# Random-bond distribution of germanium suboxide states

**Student:** I have an oxide GeO$_x$ with $x$ below 2, and I want to know how many germanium atoms are in each state Ge$^{n+}$. Doesn't $x$ settle that by itself?

**Lecturer:** It settles one average. Let me fix the terms first. The state Ge$^{n+}$ is a germanium atom with $n$ oxygen neighbours, $n=0,1,2,3,4$. The label follows from a counting convention: each Ge–O bond adds $+1$ to the formal oxidation number of the germanium atom, and each Ge–Ge bond adds 0. Let $f_n$ be the fraction of germanium atoms in state $n$.

Now take two oxides with the same $x$. In the first, the germanium atoms have various numbers of oxygen neighbours. The second is a mixture of GeO$_2$ regions and Ge regions, with so few atoms at the boundaries that their fraction can be set to zero. The mixture has

$$f_4=\frac{x}{2},\qquad f_0=1-\frac{x}{2},\qquad f_1=f_2=f_3=0,$$

because a fraction $f_4$ of the germanium atoms carries two oxygen atoms each, which gives $x=2f_4$. An oxide with intermediate states can have the same $x$. So we need a premise about the arrangement as well as the composition.

**Student:** Then state all the premises, so that I can attack them.

**Lecturer:** There are four.

1. Every germanium atom has four bonds, and each ends at an oxygen atom or at another germanium atom. There are no dangling bonds.
2. Every oxygen atom has two bonds, and they go to two different germanium atoms. There are no O–O bonds.
3. The germanium atoms form a large fixed net of links. A link joins two different germanium atoms, either directly, Ge–Ge, or through one oxygen atom, Ge–O–Ge.
4. For a given number of oxygen atoms, every way of placing them on the links is equally likely, with at most one on each link.

## The probability that a bond goes to oxygen

**Student:** I would have guessed that a bond goes to oxygen with probability $x/(1+x)$, since that is the share of oxygen among the atoms.

**Lecturer:** That share counts atoms, but we need to count bonds. Let the net have $N$ germanium atoms, $M$ links and $K=xN$ oxygen atoms. Each germanium atom has four link ends, and each link has two ends, so

$$4N=2M\quad\Rightarrow\quad M=2N.$$

The fraction of links that hold an oxygen atom is

$$p=\frac{K}{M}=\frac{xN}{2N}=\frac{x}{2}.$$

A germanium bond goes to oxygen exactly when its link holds an oxygen atom. By premise 4 all links are equivalent, so any given bond goes to oxygen with probability $p=x/2$. Since $0\le K\le M$, the composition lies in $0\le x\le 2$.

**Student:** Fine. But premise 4 looks like a wish. Why should all placements be equally likely?

**Lecturer:** It follows from a simple energy model. Suppose the energy is a sum of bond energies, $\varepsilon_{\rm GeO}$ for each Ge–O bond and $\varepsilon_{\rm GeGe}$ for each Ge–Ge bond. A link with oxygen contains two Ge–O bonds, and a link without oxygen is one Ge–Ge bond. Any placement of $K$ oxygen atoms then has the energy

$$E=K\,(2\varepsilon_{\rm GeO})+(M-K)\,\varepsilon_{\rm GeGe}.$$

This depends on $K$ and not on which links are occupied. If the placements are in thermal equilibrium at fixed $K$, their Boltzmann factors are equal, and premise 4 follows.

**Student:** And if the energy also depends on how the bonds are grouped around an atom?

**Lecturer:** Then two placements with the same $K$ can have different energies, and this argument no longer supplies premise 4. The result we are about to derive belongs to the four premises.

## Four bonds of one atom

**Student:** Now you'll multiply probabilities as if the four bonds were independent. They aren't. The number of oxygen atoms is fixed, so if I find one on the first link, fewer are left for the second.

**Lecturer:** You're right for a finite net. Given an oxygen atom on the first link, the second is occupied with probability $(K-1)/(M-1)$, which is smaller than $K/M$ when $K<M$. So let us count without assuming independence.

Choose one germanium atom. Its four links are distinct, because no link joins an atom to itself. For the atom to be in state $n$:

- $n$ of its four links hold oxygen, which can be chosen in $\binom4n$ ways;
- the other $K-n$ oxygen atoms lie on the other $M-4$ links, which can be done in $\binom{M-4}{K-n}$ ways.

The total number of placements is $\binom MK$. The probability of state $n$ is therefore

$$P_n^{(M)}=\binom4n\,\frac{\binom{M-4}{K-n}}{\binom MK}.$$

**Student:** That doesn't look like a product of bond probabilities.

**Lecturer:** Write out the factorials. For $0<p<1$ and a large enough net, both $K\ge n$ and $M-K\ge 4-n$ hold, and

$$\frac{\binom{M-4}{K-n}}{\binom MK}
=\frac{(M-4)!}{(K-n)!\,(M-K-4+n)!}\;\frac{K!\,(M-K)!}{M!}.$$

Group the factorials in pairs:

$$\frac{\binom{M-4}{K-n}}{\binom MK}
=\frac{\dfrac{K!}{(K-n)!}\;\dfrac{(M-K)!}{(M-K-(4-n))!}}{M(M-1)(M-2)(M-3)}.$$

The first ratio in the numerator is a product of $n$ factors, $K,\,K-1,\dots,K-n+1$. The second is a product of $4-n$ factors that start at $M-K$ and descend in steps of one. An empty product equals 1. Altogether there are four factors above and four below.

Now divide each factor by $M$ and let the net grow at fixed $K/M=p$, through sizes for which $K$ is a whole number. For each fixed integer $k$,

$$\frac{K-k}{M}\to p,\qquad \frac{M-K-k}{M}\to 1-p,\qquad \frac{M-k}{M}\to 1.$$

Hence

$$P_n=\lim_{M\to\infty}P_n^{(M)}=\binom4n p^n(1-p)^{4-n}.$$

**Student:** So independence comes out in the limit, instead of going in at the start.

**Lecturer:** Yes. Each particular pattern with $n$ oxygen neighbours has the limiting probability $p^n(1-p)^{4-n}$, which is the product for four independent bonds. The binomial coefficient counts the patterns.

**Student:** What about the ends, $p=0$ and $p=1$?

**Lecturer:** At $p=0$ no link holds oxygen, so every atom is in state 0. At $p=1$ every link does, so every atom is in state 4. The formula gives both results with the convention $0^0=1$.

## From probability to fraction

**Student:** I still object. You found the probability for one atom, and I asked for a fraction of all atoms. Neighbouring atoms share a link, so their states are correlated.

**Lecturer:** The correlation does not affect the mean. Let $s_i=1$ if atom $i$ is in state $n$, and $s_i=0$ otherwise. Then $f_n=\frac1N\sum_i s_i$, and the mean of a sum is the sum of the means, with or without correlation:

$$\langle f_n\rangle=\frac1N\sum_i\langle s_i\rangle=P_n^{(M)}.$$

**Student:** That is a mean over many oxides. I have one sample.

**Lecturer:** Then we need the scatter of $f_n$ to vanish for a large net. Its variance is

$$\operatorname{Var}f_n=\frac1{N^2}\sum_{i,j}\operatorname{Cov}(s_i,s_j).$$

Split the pairs into two groups.

*Same atom or linked atoms.* There are $N$ pairs with $i=j$. Each atom is linked to at most four others, so there are at most $4N$ ordered pairs of linked atoms. A quantity that takes the values 0 and 1 has a variance of at most $1/4$, so by the Cauchy–Schwarz inequality each covariance is at most $1/4$ in magnitude. This group contributes at most

$$\frac{5N}{N^2}\cdot\frac14=\frac{5}{4N}.$$

*Atoms without a common link.* Such a pair has eight distinct links. The same counting gives the probability that both atoms are in state $n$:

$$\binom4n^2\frac{\binom{M-8}{K-2n}}{\binom MK}\;\to\;\binom4n^2p^{2n}(1-p)^{8-2n}=P_n^2.$$

The covariance of such a pair, $c_M$, is this probability minus $\bigl(P_n^{(M)}\bigr)^2$, so $c_M\to0$. It has the same value for all these pairs, and there are at most $N^2$ of them. Therefore

$$\operatorname{Var}f_n\le\frac5{4N}+|c_M|\to0.$$

By Chebyshev's inequality, the fraction in one large sample converges in probability to $P_n$. With $p=x/2$ this is the result:

$$\boxed{\,f_n=\binom4n\left(\frac x2\right)^n\left(1-\frac x2\right)^{4-n},\qquad n=0,\dots,4\,}$$

## Does it return the right oxygen content?

**Student:** Let me test it. If I add up the oxygen neighbours, I should recover $x$.

**Lecturer:** First, the fractions add up to one by the binomial theorem, $\sum_n f_n=(p+1-p)^4=1$. For the mean use $n\binom4n=4\binom3{n-1}$:

$$\sum_{n=0}^4 n f_n=4p\sum_{m=0}^{3}\binom3m p^m(1-p)^{3-m}=4p=2x.$$

Each oxygen atom is a neighbour of two germanium atoms, so the oxygen content per germanium atom is $2x/2=x$.

**Student:** The mixture of GeO$_2$ and Ge passes that test too.

**Lecturer:** It does, since its mean is $4\cdot\frac x2=2x$. The spread tells them apart. With $n(n-1)\binom4n=12\binom2{n-2}$ we get $\sum_n n(n-1)f_n=12p^2$, and so

$$\operatorname{Var}n=12p^2+4p-(4p)^2=4p(1-p).$$

For the mixture, $n^2$ has the mean $16p$, and the variance is $16p-16p^2=16p(1-p)$. For $0<p<1$ that is four times the random-bond value.

## A tempting shortcut

**Student:** Near $x=2$ I can do this without binomials. Each missing oxygen atom leaves one Ge–Ge bond, which touches two germanium atoms. So a fraction $2(2-x)$ of the atoms is reduced.

**Lecturer:** You have counted missing neighbours, not reduced atoms. With $\delta=2-x$, the number of missing oxygen neighbours per germanium atom is

$$\sum_{n=0}^4(4-n)f_n=4-2x=2\delta.$$

The fraction of reduced atoms is $r=f_0+f_1+f_2+f_3=1-f_4$. Subtract it from your count:

$$2\delta-r=\sum_{n=0}^{3}(4-n-1)f_n=f_2+2f_1+3f_0.$$

Your count exceeds $r$ because an atom that lacks two oxygen neighbours enters it twice, and so on. In powers of $\delta$,

$$r=1-\left(1-\frac\delta2\right)^4=2\delta-\frac32\delta^2+\frac12\delta^3-\frac1{16}\delta^4,$$

so your shortcut is the first-order term.

**Student:** As $x$ falls, when does Ge$^{4+}$ stop being the most common state?

**Lecturer:** Compare neighbouring states for $0<p<1$:

$$\frac{f_{n+1}}{f_n}=\frac{4-n}{n+1}\,\frac p{1-p},\qquad n=0,1,2,3.$$

The first factor takes the values $4,\ 3/2,\ 2/3,\ 1/4$. All four ratios exceed one when the smallest does, which requires

$$\frac p{4(1-p)}>1\quad\Leftrightarrow\quad p>\frac45\quad\Leftrightarrow\quad x>\frac85.$$

In that range $f_0<f_1<f_2<f_3<f_4$. At $x=8/5$ the fractions of Ge$^{3+}$ and Ge$^{4+}$ are equal, and just below it Ge$^{3+}$ is the larger.

This comparison of neighbouring states can be read from the five random-bond fractions $f_n$, plotted against $x$ over the whole range from 0 to 2. The curves of Ge$^{3+}$ and Ge$^{4+}$ cross at the marked composition $x=8/5$. As $x$ falls further, Ge$^{3+}$, Ge$^{2+}$, Ge$^{1+}$ and Ge$^{0}$ are in turn the most common state.

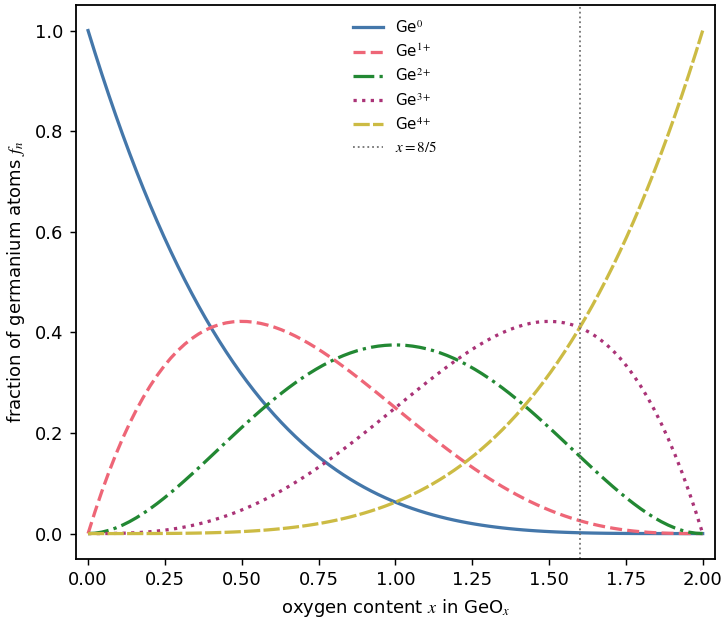

## The vacuum-annealed oxide

**Student:** Then take my case. A vacuum anneal reduces the oxide from $x=2$ to $x=1.7$. What if germanium leaves the film together with oxygen?

**Lecturer:** Then $N$ changes, but the formula contains the final ratio $x=K/N$ and not $N$ itself. We apply the four premises to the net after the anneal. In particular, premise 1 says that no broken bonds remain.

Before the anneal $p=1$, and all germanium is Ge$^{4+}$. Afterwards

$$p=\frac{x}{2}=0.850,\qquad 1-p=0.150.$$

Inserting these values gives:

| State | Formula | Fraction after the anneal |
|---|---|---|
| Ge$^{0}$ | $(1-p)^4$ | 5.06 × 10⁻⁴ |
| Ge$^{1+}$ | $4p(1-p)^3$ | 0.0115 |
| Ge$^{2+}$ | $6p^2(1-p)^2$ | 0.0975 |
| Ge$^{3+}$ | $4p^3(1-p)$ | 0.368 |
| Ge$^{4+}$ | $p^4$ | 0.522 |

**Student:** Ge$^{4+}$ is still the largest, as it should be for $x>8/5$. And the reduced atoms?

**Lecturer:** Their fraction is $r=1-f_4=0.478$. Your shortcut would give $2\delta=0.600$. The difference, 0.122, equals $f_2+2f_1+3f_0$, the repeated counting of atoms that lack more than one oxygen neighbour.

**Student:** And the mixture with the same oxygen content?

**Lecturer:** It would have a fraction 0.850 of Ge$^{4+}$, a fraction 0.150 of Ge$^0$ and nothing between. The random-bond oxide has the same mean number of oxygen neighbours, $2x=3.40$, but places a fraction 0.477 of its germanium in the three intermediate states.